# Opening a hydrogen furnace to air: tangent-path limits from a triangular flammable region

A hydrogen furnace is purged with nitrogen and then opened to air. Later it is filled with air, purged again, and returned to hydrogen. Each change needs a limit on what may remain after the purge: residual hydrogen before air enters, and residual oxygen before hydrogen enters. A flammable region with three corners gives both limits in closed form.

## Compositions and premises

Let $x$ be the mole fraction of hydrogen and $y$ that of oxygen. The remainder, $1-x-y$, is nitrogen. Air is modelled as oxygen and nitrogen, with an assumed oxygen fraction $a=$ 0.21. Every mixture made from hydrogen, air and added nitrogen satisfies

$$x\ge 0,\qquad y\ge 0,\qquad x+\frac{y}{a}\le 1 .$$

The last inequality says that the hydrogen and the air together make up at most the whole mixture. Equality holds on the hydrogen–air line, where no nitrogen has been added.

The following premises are used.

1. The gas left by the purge has a uniform composition.
2. Each parcel formed afterwards is a mixture of this gas and the admitted gas. The components of each gas move together, so there is no separation by diffusion.
3. No reaction, leak or desorption changes the amounts during mixing.
4. The flammable region is fixed, and it refers to the temperature and pressure of the mixing.

A path is called safe if none of its compositions lies in the flammable region, whose boundary counts as flammable.

For $\mathrm{H_2}+\tfrac12\mathrm{O_2}\to\mathrm{H_2O}$, the number of moles of oxygen per mole of fuel is $\nu=1/2$. Stoichiometric mixtures lie on $y=\nu x$. Let $c$ denote the limiting oxygen concentration (LOC), the least oxygen fraction in the flammable region. The nose of the region is placed on the stoichiometric line, at $(c/\nu,\,c)$.

## The three-corner model

The flammable region $K_0$ is the filled triangle with corners

$$A=(L,\;a(1-L)),\qquad B=(U,\;a(1-U)),\qquad N=\left(\frac{c}{\nu},\;c\right).$$

Here $L$ and $U$ are the lower and upper flammability limits in air, so $A$ and $B$ lie on the hydrogen–air line. The parameters obey

$$0<L<U<1,\qquad 0<c<a(1-U),\qquad \frac{c}{\nu}+\frac{c}{a}<1 .$$

The second condition makes $N$ the corner with the least oxygen. The third places $N$ strictly on the nitrogen side of the hydrogen–air line.

The assumed values are $L=$ 0.04, $U=$ 0.75 and $c=$ 0.05. They satisfy all these conditions and put the nose at a hydrogen fraction of 0.100. The numerical limits below are therefore properties of the model and are not operating limits for a real furnace.

## Out of service: admitting air

After the nitrogen purge the furnace contains a hydrogen fraction $f$ and no oxygen. A parcel in which a fraction $t$ of the moles comes from air has

$$x=(1-t)f,\qquad y=ta .$$

Eliminating $t$ gives a quantity that is constant along the path:

$$f=\phi(x,y)\equiv\frac{x}{1-y/a}.$$

A path starting at $f$ therefore meets the flammable region if and only if $\phi=f$ at some point of that region. The endpoint $t=1$ is pure air, which contains no fuel and lies outside $K_0$.

Write a point of the triangle as $w_AA+w_BB+w_NN$, with nonnegative weights whose sum is 1. Define

$$f_*=\phi(N)=\frac{c}{\nu(1-c/a)} .$$

Since $1-y/a$ equals $L$ at $A$ and $U$ at $B$, substitution gives

$$\phi-f_*=\frac{(1-f_*)(w_AL+w_BU)}{w_AL+w_BU+w_N(1-c/a)} .$$

The condition $c/\nu+c/a<1$ is equivalent to $f_*<1$. The right-hand side is thus nonnegative, and it vanishes only for $w_A=w_B=0$, at the nose. On the edge $AB$, $\phi=1$. By continuity, $\phi$ takes every value from $f_*$ to 1 in the triangle. Hence the path is safe if and only if

$$\boxed{f<\frac{c}{\nu(1-c/a)}}$$

For the assumed parameters, $f_*=$ 0.131. This exceeds the hydrogen fraction at the nose because air dilutes the residual hydrogen on the way there.

### A path above the limit

The triangle also gives the interval of air fractions over which a path with $f_*<f<1$ is flammable. Let $d=1-c/a$, and let $E$ stand for $L$ or $U$. On the edge from $N$ to the corner with hydrogen fraction $E$, let $w$ be the weight of $N$. Setting $\phi=f$ gives

$$\frac{w}{1-w}=\frac{E(1-f)}{d(f-f_*)} .$$

Inserting this in $1-t=(1-w)E+wd$ yields

$$t_E=1-\frac{E\,d\,(1-f_*)}{E(1-f)+d(f-f_*)} .$$

For a residual hydrogen fraction $f=$ 0.15, the path enters the triangle through $BN$ at $t_U=$ 0.238 and leaves through $AN$ at $t_L=$ 0.452. Both the initial gas and the final air are nonflammable, yet the mixtures in this interval are flammable. As $f\to f_*$ from above, both crossings tend to $t=c/a$, and the interval closes at the nose. This is the tangent path: it touches the triangle at one corner.

Where do the paths of the opened furnace run relative to the flammable triangle? The part of the composition plane near the nose is plotted for $a=$ 0.21, $L=$ 0.04, $U=$ 0.75 and $c=$ 0.05, with the flammable mixtures between the edge $AB$ above and the edges $AN$ and $NB$ below. Air moves each parcel up and to the left: the path from $f=$ 0.15 cuts through the triangle, while the path from $f_*$ only touches it at the nose.

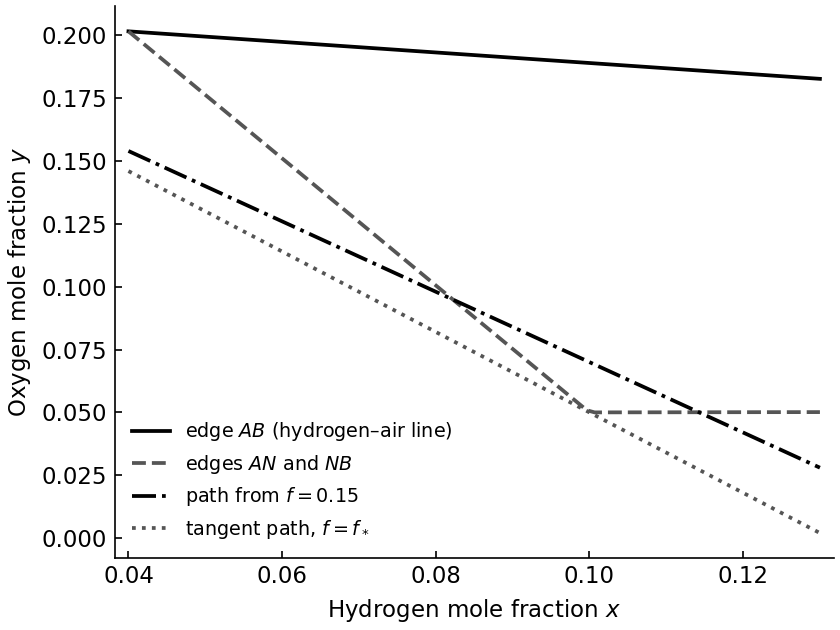

## Into service: admitting hydrogen

Now the furnace contains an oxygen fraction $g\le a$ and no hydrogen. If a fraction $s$ of a parcel's moles comes from the admitted pure hydrogen, then

$$x=s,\qquad y=(1-s)g,\qquad g=\psi(x,y)\equiv\frac{y}{1-x}.$$

At the nose,

$$g_*=\psi(N)=\frac{c}{1-c/\nu} .$$

The same weights give

$$\psi-g_*=\frac{(a-g_*)\,[w_A(1-L)+w_B(1-U)]}{w_A(1-L)+w_B(1-U)+w_N(1-c/\nu)} .$$

The condition $c/\nu+c/a<1$ also implies $g_*<a$. The minimum is again at the nose, while $\psi=a$ on the edge $AB$. The path is safe if and only if

$$\boxed{g<\frac{c}{1-c/\nu}}$$

The model value is $g_*=$ 0.0556. It exceeds $c$ because the admitted hydrogen dilutes the residual oxygen.

## Comparison with the general statement

Let $K$ be any closed, connected flammable region within the allowed compositions. Suppose that it contains a point of the hydrogen–air line and that $x>0$ and $y>0$ throughout it. The denominators of $\phi$ and $\psi$ are then positive on $K$, and both functions have minima there:

$$f_K=\min_K\frac{x}{1-y/a},\qquad g_K=\min_K\frac{y}{1-x}.$$

On the hydrogen–air line $\phi=1$ and $\psi=a$. Connectedness therefore makes $\phi$ take every value from $f_K$ to 1, and $\psi$ every value from $g_K$ to $a$. The exact conditions for safe paths are $f<f_K$ and $g<g_K$.

If the nose $N$ belongs to $K$, then $f_K\le f_*$ and $g_K\le g_*$. The two boxed inequalities are then necessary. They are also sufficient when every point of $K$ satisfies

$$x+f_*\frac{y}{a}\ge f_*,\qquad y+g_*x\ge g_* ,$$

respectively. These inequalities state that $K$ lies on one side of each line through the nose. The triangle satisfies both, so it reproduces the nose formulas exactly.

### One more corner changes the outgoing limit

Knowing the nose does not by itself establish these side conditions. To see this, add to the triangle the corner

$$P=(L,q),$$

with an assumed oxygen fraction $q=$ 0.06. Let $K_1$ be the filled quadrilateral $APNB$. It has the same nose, the same limits in air and the same least oxygen fraction as $K_0$. Its edge $PA$ has the constant hydrogen fraction $L$.

Both $\phi$ and $\psi$ are ratios of linear functions with positive denominators. At a weighted sum of corners, each is a weighted average of its corner values, so its minimum is attained at a corner. At the new corner,

$$\phi(P)=\frac{L}{1-q/a},\qquad \psi(P)=\frac{q}{1-L}.$$

The first value, 0.0560, lies below $f_*$ and becomes the new outgoing limit. The second, 0.0625, lies above $g_*$, so the incoming limit is unchanged.

| Model region | Hydrogen limit before air | Oxygen limit before hydrogen |
|---|---:|---:|
| Triangle $K_0$ | 0.131 | 0.0556 |
| Quadrilateral $K_1$ | 0.0560 | 0.0556 |

A residual hydrogen fraction of 0.10 shows the consequence. It is below $f_*$, so its path misses the triangle. When the air fraction reaches $1-L/f=$ 0.600, however, the hydrogen fraction is $L$ and the oxygen fraction is 0.126. This point lies on the edge $PA$ of the quadrilateral and is flammable there.

Two limits do not need the side conditions. If $L$ is the least hydrogen fraction anywhere in $K$, then $\phi\ge x\ge L$, and $f<L$ is sufficient. If $c$ is the least oxygen fraction, then $\psi\ge y\ge c$, and $g<c$ is sufficient.

## The nitrogen purge

The limits translate into purge volumes for a well-mixed furnace at constant temperature and pressure, with ideal gases and equal molar flows in and out. Let $n$ be the volume of nitrogen supplied, divided by the furnace volume. The balance for residual hydrogen is

$$\frac{dx}{dn}=-x .$$

Starting from pure hydrogen, $x=e^{-n}$. Reaching a hydrogen fraction below a limit $f_{\lim}$ therefore requires

$$n>\int_{f_{\lim}}^{1}\frac{dx}{x}=\ln\frac{1}{f_{\lim}} .$$

The threshold is 2.03 furnace volumes for the triangle and 2.88 for the quadrilateral. The sufficient condition $f<L$ raises it to 3.22. Before hydrogen is readmitted to an air-filled furnace, the same balance for oxygen gives $n>\ln(a/g_*)$, with a threshold of 1.33 furnace volumes in both models.